The boost factor of hyperdynamics

Hyperdynamics is molecular dynamics on a potential whose wells have been raised by an added bias. We derive how the bias changes the escape rates from a well, and how the time of the biased run converts into physical time. At each "Predict", write down your answer before reading on.

Premises

P1. Dynamics. The atoms move classically on a potential V(q), in contact with a heat bath at temperature T. Boltzmann's constant is k, and β = 1/(kT). The coordinates q are mass-weighted: each Cartesian coordinate is multiplied by the square root of the mass of its atom, so the kinetic energy is ½ Σ (dq_i/dt)².

P2. States. Configuration space is divided into states. The boundary of a state A consists of dividing surfaces S_j, one for each exit j.

P3. Bias. The bias ΔV(q) is smooth, bounded and independent of time. It obeys ΔV ≥ 0 inside A and ΔV = 0 on every S_j. The biased run uses V + ΔV with the same masses, temperature and dividing surfaces. The label b marks its quantities.

P4. Transition-state theory holds both on V and on V + ΔV. A system in A is canonically distributed over A and has lost the memory of how it entered. Every outward crossing of a dividing surface is an escape, with no correlated recrossing.

P5. Sampling. A visit to A in the biased run lasts long enough for a time average over the visit to be replaced by the canonical average over A on the biased potential.

Step 1. The escape rate is a flux

By P1 and P4 the probability density of the positions in A is

ρ(q) = exp(−βV)/Z, with Z = ∫_A exp(−βV) dq.

The velocities are independent of the positions. The kinetic energy is isotropic in mass-weighted coordinates, so the velocity component v along the outward normal of a dividing surface has the density √(β/(2π)) exp(−βv²/2) at every point of that surface.

Predict: which systems cross a surface element dS during a short time dt?

Those with v > 0 that lie within a distance v dt of the element cross it. They occupy the volume v dt dS. The crossing probability per unit time is therefore ρ dS multiplied by

√(β/(2π)) ∫₀^∞ v exp(−βv²/2) dv = √(β/(2π)) · (1/β) = √(kT/(2π)).

By P4 each crossing is an escape. Integration over S_j gives the rate of exit j:

Γ_j = √(kT/(2π)) Y_j/Z, with Y_j = ∫_(S_j) exp(−βV) dS.   (1)

The potential enters in two places: Y_j contains its values on the dividing surface, and Z contains its values throughout the state.

Step 2. The rates fix where and when the system leaves

Let Γ = Σ_j Γ_j be the total rate. Since the system has no memory, the probability P(t) that it is still in A obeys dP/dt = −ΓP with P(0) = 1, so P = exp(−Γt). The probability density for leaving through exit j at time t is the survival probability times the rate of that exit:

f_j(t) = Γ_j exp(−Γt).   (2)

Integrating f_j over all times gives the probability p_j of exit j. Integrating t Σ_j f_j gives the mean residence time τ:

p_j = Γ_j/Γ, τ = 1/Γ.   (3)

A biased run reproduces the escapes from A if we can recover the density (2) from it.

Step 3. Add the bias

Predict: when V is replaced by V + ΔV, which of the three factors in (1) changes: the velocity factor, Y_j or Z?

Equation (1) applies to the biased run because P4 holds there too. The velocity factor contains no potential and is unchanged. The surface integral is unchanged because ΔV = 0 on S_j:

Y_j^b = ∫_(S_j) exp(−βV) exp(−βΔV) dS = Y_j.

The factor that changes is the volume integral, which becomes

Z_b = ∫_A exp(−β(V + ΔV)) dq.

Dividing the biased rate by the unbiased one cancels the velocity factor and Y_j:

Γ_j^b = B Γ_j, with B = Z/Z_b.   (4)

The number B is the boost factor of state A.

Predict: does the bias favour an exit with a low barrier over one with a high barrier?

It does not, because B carries no index j. Summing (4) over the exits gives Γ^b = BΓ, and with (3),

Γ_i^b/Γ_j^b = Γ_i/Γ_j, p_j^b = p_j, τ_b = τ/B.   (5)

Relative rates and exit probabilities are unchanged, and the mean residence time is divided by B.

Step 4. Write the boost as an average over the biased run

The biased run samples the density ρ_b = exp(−β(V + ΔV))/Z_b. The biased average of a function G(q) is ⟨G⟩_b = ∫_A G ρ_b dq.

Predict: which function G has the biased average Z/Z_b?

It must turn the biased Boltzmann factor back into the unbiased one. Insert 1 = exp(βΔV) exp(−βΔV) into the definition of Z:

Z = ∫_A exp(βΔV) exp(−β(V + ΔV)) dq = Z_b ⟨exp(βΔV)⟩_b.

Hence

B = ⟨exp(βΔV)⟩_b.   (6)

The sign of the exponent is tied to the ensemble. Averaging with the unbiased density ρ gives instead ⟨exp(−βΔV)⟩ = Z_b/Z = 1/B.

Step 5. Build the clock

Let a visit to A last a simulated time t_b.

Predict: how much physical time should be credited for an interval ds of simulated time spent at the point q?

Equation (6) suggests exp(βΔV(q)) ds. Define the clock reading accordingly:

t = ∫₀^(t_b) exp(βΔV(q(s))) ds.   (7)

In a run with time step Δt, the rectangle rule for (7) adds Δt exp(βΔV) to the clock at each step.

We must show that this reading is distributed like the physical escape time. The ratio t/t_b is the time average of exp(βΔV) over the visit. By P5 it equals the biased average, so (6) gives

t = B t_b.   (8)

By (2) and (4), the biased run leaves through exit j at simulated time t_b with the density BΓ_j exp(−BΓt_b). Change the variable to t, using t_b = t/B and dt_b = dt/B:

BΓ_j exp(−BΓt_b) dt_b = Γ_j exp(−Γt) dt.

The right side is f_j(t) dt of equation (2). The biased run, read with the clock (7), thus has the same joint distribution of exit and escape time as the unbiased system.

The argument extends to a chain of states if the premises hold in each. By P4, successive visits are linked by nothing but the state in which each escape ends. Every link has the right distribution, so the whole sequence of states and residence times has it too. Each state has its own B, and the integral (7), continued along the trajectory, applies the right one to each visit.

Step 6. Bound the boost

Let D be the largest value of ΔV in A.

Predict: is B equal to exp(βD), to exp(β⟨ΔV⟩_b), or between the two?

Since ΔV ≤ D, the average (6) is at most exp(βD). For the lower bound, note that the exponential lies above each of its tangents: exp(ξ) ≥ exp(ξ₀)(1 + ξ − ξ₀). Put ξ = βΔV and ξ₀ = β⟨ΔV⟩_b, and take the biased average. The term ξ − ξ₀ averages to zero, which leaves B ≥ exp(ξ₀). Finally ξ₀ ≥ 0 because ΔV ≥ 0. Together,

1 ≤ exp(β⟨ΔV⟩_b) ≤ B ≤ exp(βD).   (9)

This is where the sign of the bias is used. If ΔV is positive in a region of non-zero volume, then ξ₀ > 0 and B > 1.

Result. Under P1 to P5 the bias leaves the relative escape rates unchanged, and physical time exceeds simulated time by the factor B = ⟨exp(ΔV/(kT))⟩_b.

Illustration: a dimer rotating on Si(100)

Take T = 500 K and a bias of height D = 0.3 eV. We model the dimer as a rigid rotor of two atoms, each of mass m = 28 amu, at an assumed separation d = 0.25 nm. It turns through an angle φ about the surface normal, with moment of inertia J = md²/2. To give the rotation a competitor, we let its centre, of mass M = 2m, move along one surface direction x with an assumed period a = 0.4 nm. The substrate is the heat bath, and P4 and P5 are taken to hold.

With u = 2φ and w = πx/a, the assumed potential and the bias are

V = E₁ sin²u + E₂ sin²w, ΔV = D cos²u cos²w.

The barriers are assumed to be E₁ = 0.7 eV for a quarter turn and E₂ = 1.0 eV for a hop. All results below belong to this model and are not properties of the real surface.

State A is the square with u and w between −π/2 and π/2. The rotation exit consists of the two edges u = ±π/2, and the hop exit of the two edges w = ±π/2. The bias vanishes on all four edges, as P3 requires.

The mass-weighted coordinates are ℓ₁u and ℓ₂w, with ℓ₁ = (√J)/2 and ℓ₂ = (a√M)/π. Abbreviate y₀ = βD = 6.96, y₁ = βE₁ = 16.2 and y₂ = βE₂ = 23.2. We need the integral

g(y) = ∫ exp(−y sin²u) du = π exp(−y/2) I₀(y/2),

taken from −π/2 to π/2. It follows from sin²u = (1 − cos 2u)/2 and the definition of the modified Bessel function I₀(z) as the mean of exp(z cos θ) over one period of θ.

The unbiased integrals factorise:

Z = ℓ₁ℓ₂ g(y₁) g(y₂),
Y_rot = 2ℓ₂ exp(−y₁) g(y₂),
Y_hop = 2ℓ₁ exp(−y₂) g(y₁).

Equation (1) then gives

Γ_rot = 2√(kT/(2π)) exp(−y₁)/(ℓ₁ g(y₁)) = 6.84 × 10⁵ s⁻¹,
Γ_hop = 2√(kT/(2π)) exp(−y₂)/(ℓ₂ g(y₂)) = 382 s⁻¹.

The ratio Γ_hop/Γ_rot is 5.58 × 10⁻⁴, and the mean residence time is τ = 1460 ns.

For the biased potential, use cos²u = 1 − sin²u to write

β(V + ΔV) = y₀ + (y₂ − y₀) sin²w + (y₁ − y₀ cos²w) sin²u.

Integrating over u gives Z_b = ℓ₁ℓ₂ exp(−y₀) K, where

K = ∫ exp(−(y₂ − y₀) sin²w) g(y₁ − y₀ cos²w) dw,

again from −π/2 to π/2. Numerical integration gives K = 0.265, so that

B = exp(y₀) g(y₁) g(y₂)/K = 663.

Integrating ΔV with the density ρ_b gives ⟨ΔV⟩_b = 0.274 eV. The bounds (9) are therefore 581 and 1060, and B lies between them.

Evaluating (1) directly on the biased potential gives Γ_rot^b = 4.54 × 10⁸ s⁻¹ and Γ_hop^b = 2.53 × 10⁵ s⁻¹. Their ratio Γ_hop^b/Γ_rot^b is 5.58 × 10⁻⁴, as (5) demands.

Predict: would the simpler bias D cos²u, which vanishes on the rotation edges but not on the hop edges, preserve this ratio?

It would not. It multiplies both Z and Y_hop by exp(−y₀) g(y₁ − y₀)/g(y₁) and leaves Y_rot unchanged. The hop rate stays at its unbiased value while the rotation rate rises by a factor of 787, so hops become too rare, relative to rotations, by that factor. The bias has to vanish on every dividing surface, including that of the rarer exit.

The two biases are compared in the figure, which shows the rotation and hop rates against the height D at T = 500 K, E₁ = 0.7 eV and E₂ = 1.0 eV. With D cos²u cos²w both rates rise by the same factor B, so their curves keep a constant separation on the logarithmic axis. With D cos²u the rotation rate rises almost as it did before, but the hop rate stays at 382 s⁻¹, and the error in their ratio grows with D.

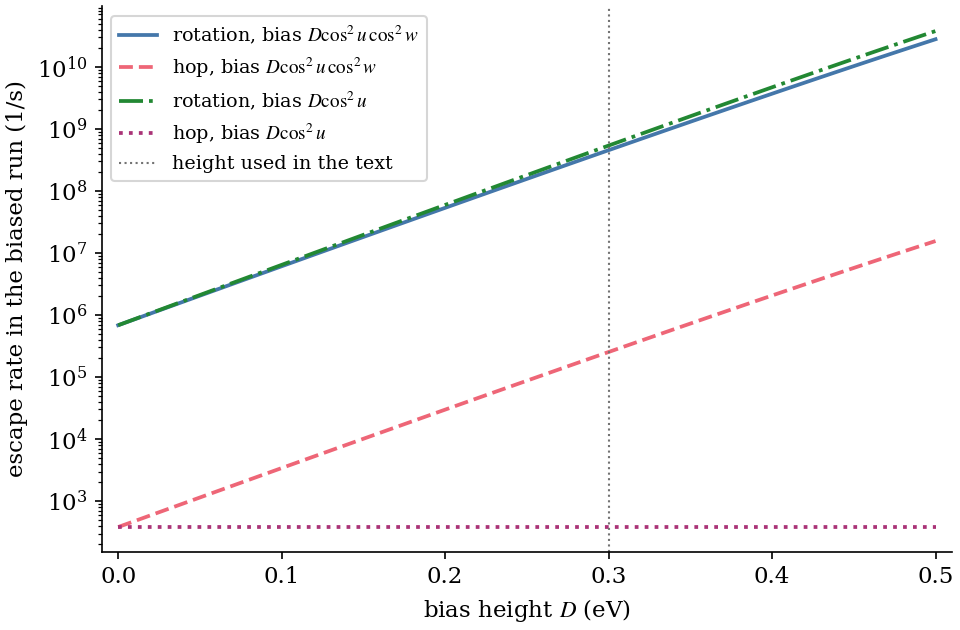

With the bias D cos²u cos²w, the model dimer leaves its state after a mean simulated time τ_b = τ/B = 2.20 ns. At an assumed time step of 2 fs, this takes 1.10 × 10⁶ steps in place of 7.30 × 10⁸. The clock (7) multiplies the simulated time by B = 663 and returns the physical mean residence time of 1460 ns.